Carry-over volume of a draining vertical wafer

A vertical plate lifted out of a bath carries a liquid film into the next tank. Once the initial film thickness has been drained off the whole height L, the film at depth z below the upper edge and its mean over the height are

  h(z,t) = √(μz/(ρgt)),  H(t) = (2/3) √(μL/(ρgt)).

Here μ is the dynamic viscosity, ρ the density, g the acceleration of gravity and t the drainage time. H is the volume on one face divided by the area of that face.

1. Premises and conventions

The coordinate z points down along the plate, with z = 0 at the upper edge and z = L at the lower edge. The coordinate y points from the plate into the liquid, with y = 0 at the solid. The film surface is at y = h(z,t). The velocity components along z and y are u and v.

P1. The liquid is Newtonian and incompressible. μ and ρ are constant, and no liquid is lost or gained through the film surface.

P2. The plate is flat, rigid and vertical. The liquid wets it completely, stays continuous and does not slip at the solid.

P3. The gas has uniform pressure and exerts no shear on the film.

P4. The film is thin and its slope ∂h/∂z is small. Inertia and pressure differences due to surface tension are left out.

P5. At t = 0 each face carries a film of uniform thickness h₀. From then on no liquid enters at the upper edge.

P6. Liquid that reaches the lower edge leaves the face. The carry-over volume here means the volume of the films on the faces, without a bead hanging from the lower edge. No liquid crosses the side edges.

The combination ρg/μ occurs throughout, so define

  K = ρg/μ.

Its unit is 1/(m s), so z/(Kt) is a length squared, as the square of a thickness must be.

2. Velocity in the film

Gravity has no component along y. In a thin film of small slope, the momentum balance across the film therefore reduces to ∂p/∂y = 0. The pressure at the surface equals the uniform gas pressure by P3 and P4, so the pressure is uniform throughout the film and ∂p/∂z = 0.

Along the plate, gravity and viscous friction remain:

  μ ∂²u/∂y² + ρg = 0, or ∂²u/∂y² = −K.

The first integration over y gives ∂u/∂y = −Ky + C. The surface is free of shear, so ∂u/∂y = 0 at y = h, which fixes C = Kh. The second integration, with u = 0 at y = 0, gives

  u = K(hy − y²/2).

The volume flux per unit width of plate is the integral of this velocity over the film:

  q = ∫₀ʰ u dy = K(h³/2 − h³/6) = Kh³/3.

3. Conservation of volume

Consider the liquid between z and z + dz on a unit width of plate. Its volume is h dz. In a unit of time q(z) enters from above and q(z + dz) leaves below. Hence

  ∂h/∂t + ∂q/∂z = 0.

With q = Kh³/3 the chain rule gives ∂q/∂z = Kh² ∂h/∂z, so

  ∂h/∂t + Kh² ∂h/∂z = 0.

Now follow a point that moves down the plate with speed dz/dt = Kh². The thickness at this point changes at the rate

  dh/dt = ∂h/∂t + (dz/dt) ∂h/∂z = 0.

Each value of h therefore keeps its value and travels down at its own constant speed Kh². All these speeds are positive or zero, so the lower edge has no influence on the film above it.

4. Thickness profile

At t = 0 the thickness jumps at the upper edge from 0, which is the value for zero inflow, to h₀. To treat the jump, replace it by a continuous ramp. Let the initial thickness rise steadily from 0 at z = 0 to h₀ at z = δ and equal h₀ below that. The length δ will go to zero.

A value h on the ramp starts at some depth z₀(h) between 0 and δ. At time t it has reached

  z = z₀(h) + Kh²t.

The right-hand side increases with h. Two different values of h therefore never meet at the same depth, and the profile stays single-valued. The value h = 0 has zero speed and remains at z = 0, so the flux there stays zero, as P5 requires.

Since 0 ≤ z₀ ≤ δ, the last equation gives

  z − δ ≤ Kh²t ≤ z.

As δ → 0, both bounds become z. The values from the ramp then fill the depths from 0 to

  z_f = Kh₀²t,

and in that range

  h(z,t) = √(z/(Kt)) = √(μz/(ρgt)) for 0 ≤ z ≤ z_f.

Below z_f the thickness is still h₀. The two parts join continuously, because √(z_f/(Kt)) = h₀.

Direct substitution confirms the profile. From h² = z/(Kt) follow

  ∂h/∂t = −h/(2t),  ∂h/∂z = h/(2z),  Kh² = z/t.

Hence ∂h/∂t + Kh² ∂h/∂z = −h/(2t) + (z/t)·h/(2z) = 0.

5. When the initial thickness drops out

The depth z_f reaches the lower edge at the time

  t_f = L/(Kh₀²) = μL/(ρgh₀²).

For t ≥ t_f the square-root profile covers the whole plate, and h₀ no longer appears in it.

For t < t_f the volume per unit width on one face has two parts:

  ∫₀^(z_f) √(z/(Kt)) dz + h₀(L − z_f) = (2/3)h₀z_f + h₀L − h₀z_f = h₀L − h₀z_f/3.

This agrees with the volume balance. The flux at the lower edge is Kh₀³/3 during this stage, so the volume lost by time t is Kh₀³t/3 = h₀z_f/3.

6. Mean thickness and carry-over volume

For t ≥ t_f the mean over the height is

  H = (1/L) ∫₀ᴸ √(z/(Kt)) dz = (1/L)·(2/3)·L^(3/2)/√(Kt) = (2/3) √(L/(Kt)).

With K = ρg/μ this becomes

  H = (2/3) √(μL/(ρgt)) for t ≥ t_f.

The mean is two thirds of the thickness at the lower edge, h(L,t) = √(L/(Kt)).

A rectangular plate of width w has two faces of area wL each. Its carry-over volume is

  V = 2wLH = (4/3) w L^(3/2) √(μ/(ρgt)).

The outflow provides a check. The volume per unit width on one face is LH, and H varies as t^(−1/2), so

  d(LH)/dt = −LH/(2t) = −L h(L,t)/(3t).

The flux at the lower edge is Kh³/3 with Kh² = L/t, which gives L h(L,t)/(3t). The film loses exactly what flows off.

Three consequences follow:

• To halve the carry-over, the drainage time must be multiplied by four.

• A target mean thickness H is reached at t = 4μL/(9ρgH²), provided this time is not earlier than t_f.

• At fixed width and time, V grows as L^(3/2). Doubling the height multiplies the volume by 2√2.

7. Circular wafer

For a circular wafer of diameter D, depth must be counted from the rim directly above each point. Gravity drives no sideways flow, so each narrow vertical strip drains like a plate whose height is the length of the strip.

At horizontal distance x from the centre line, the strip has length ℓ = √(D² − 4x²). By section 6, its volume per unit width is (2/3)ℓ^(3/2)/√(Kt). Put x = sD/2, so that ℓ = D√(1 − s²) and dx = (D/2) ds. The volume on one face is then

  (2/3) · D^(3/2)/√(Kt) · (D/2) · J,  J = ∫₋₁¹ (1 − s²)^(3/4) ds.

Division by the area πD²/4 gives the mean thickness

  H_disc = (2/3) c √(μD/(ρgt)),  c = 2J/π = 0.915.

This holds once the longest strip has passed its own t_f, that is, for t ≥ μD/(ρgh₀²). Shorter strips pass theirs earlier. The factor c is less than 1 because every strip except the central one is shorter than D.

8. Two checks on the thin-film premises

Slope. The profile has

  ∂h/∂z = h/(2z) = 1/(2√(Ktz)).

The slope grows without bound towards the upper edge, so P4 cannot hold right up to z = 0. The slope is below a chosen limit σ at all depths greater than

  z_σ = 1/(4Ktσ²).

The volume above a depth z is proportional to z^(3/2). The strip above z_σ therefore accounts for the fraction (z_σ/L)^(3/2) of the calculated volume.

Inertia. The velocity found in section 2 also fixes the acceleration that was left out. Incompressibility, ∂u/∂z + ∂v/∂y = 0, together with v = 0 at the plate, gives

  v = −(K/2) y² ∂h/∂z = −Khy²/(4z).

The acceleration of a liquid element along the plate is a = ∂u/∂t + u ∂u/∂z + v ∂u/∂y. Its three terms are

  ∂u/∂t = −Khy/(2t),
  u ∂u/∂z = K²h(hy² − y³/2)/(2z),
  v ∂u/∂y = −K²h(hy² − y³)/(4z).

The last two add up to K²h²y²/(4z), which equals Ky²/(4t) because Kh² = z/t. Therefore

  a = −(K/(2t))(hy − y²/2) = −u/(2t).

The largest velocity at depth z is that of the surface, Kh²/2 = z/(2t). Hence |a| ≤ L/(4t²) everywhere on the plate, and the neglected acceleration is at most the fraction L/(4gt²) of g.

9. Numerical illustration: phosphoric acid on a nitride-coated plate

A rectangular nitride-coated plate of height L = 200 mm and width w = 200 mm is lifted out of phosphoric acid of 85 percent by mass and drains for t = 20 s. The acceleration of gravity is g = 9.81 m/s².

The acid is represented by a model liquid with an assumed density ρ = 1700 kg/m³ and an assumed viscosity μ = 0.04 Pa s, both constant during drainage. The initial film thickness is assumed to be h₀ = 0.5 mm. The liquid is taken to wet the nitride completely, as P2 demands. The results belong to this model.

Step 1: the time condition.

  t_f = μL/(ρgh₀²) = 1.92 s.

This is earlier than t, so the formulas of section 6 apply.

The mean film thickness H on one face is plotted against the drainage time t, with L = 200 mm, h₀ = 0.5 mm, ρ = 1700 kg/m³ and μ = 0.04 Pa s held fixed. Before t_f the square-root formula lies above the full result, which includes the part of the film that still has thickness h₀. From t_f on the two curves coincide.

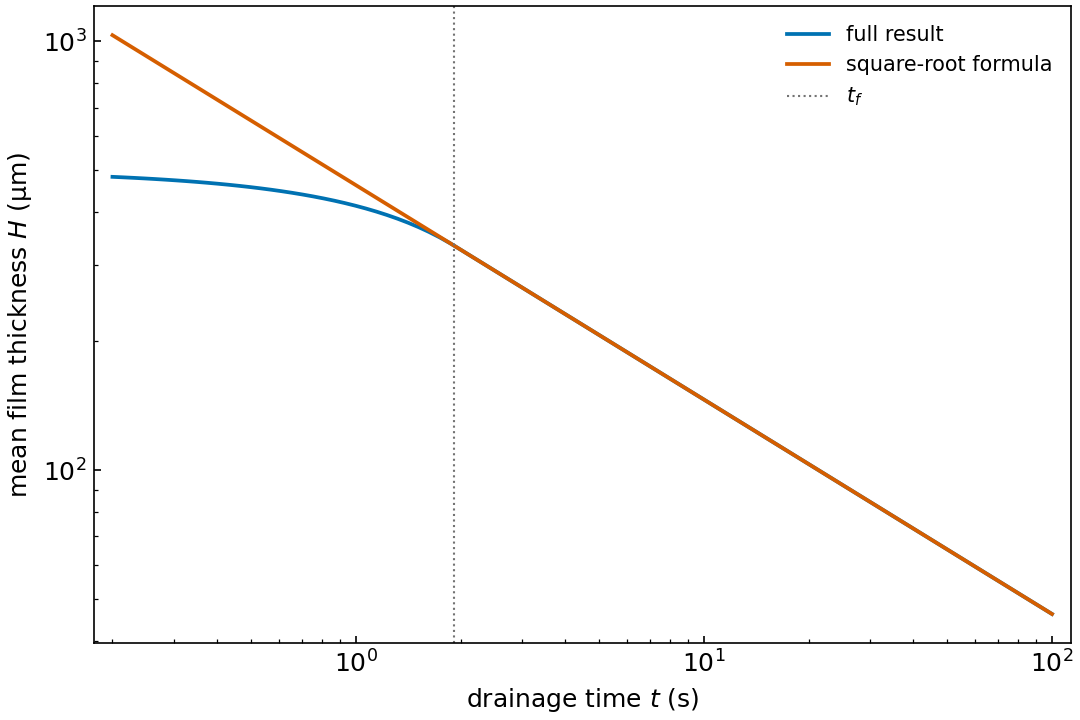

Step 2: the film thickness.

  At the lower edge: h(L,t) = √(μL/(ρgt)) = 155 µm.
  Mean on each face: H = (2/3) h(L,t) = 103 µm.

Step 3: the carry-over on both faces.

  V = 2wLH = 8.26 cm³.

The mass of this liquid is ρV = 14.0 g, of which 11.9 g is H₃PO₄.

Step 4: the premises. For a slope limit σ = 1/100, the depth z_σ is 0.30 mm. The strip above it accounts for a fraction 5.8 × 10⁻⁵ of the calculated volume. The neglected acceleration at time t is at most a fraction 1.3 × 10⁻⁵ of g. Both fractions are below 1/1000.

With these inputs, each face carries a mean film of 103 µm after 20 s, and the two faces together hold 8.26 cm³ of acid, not counting a bead at the lower edge.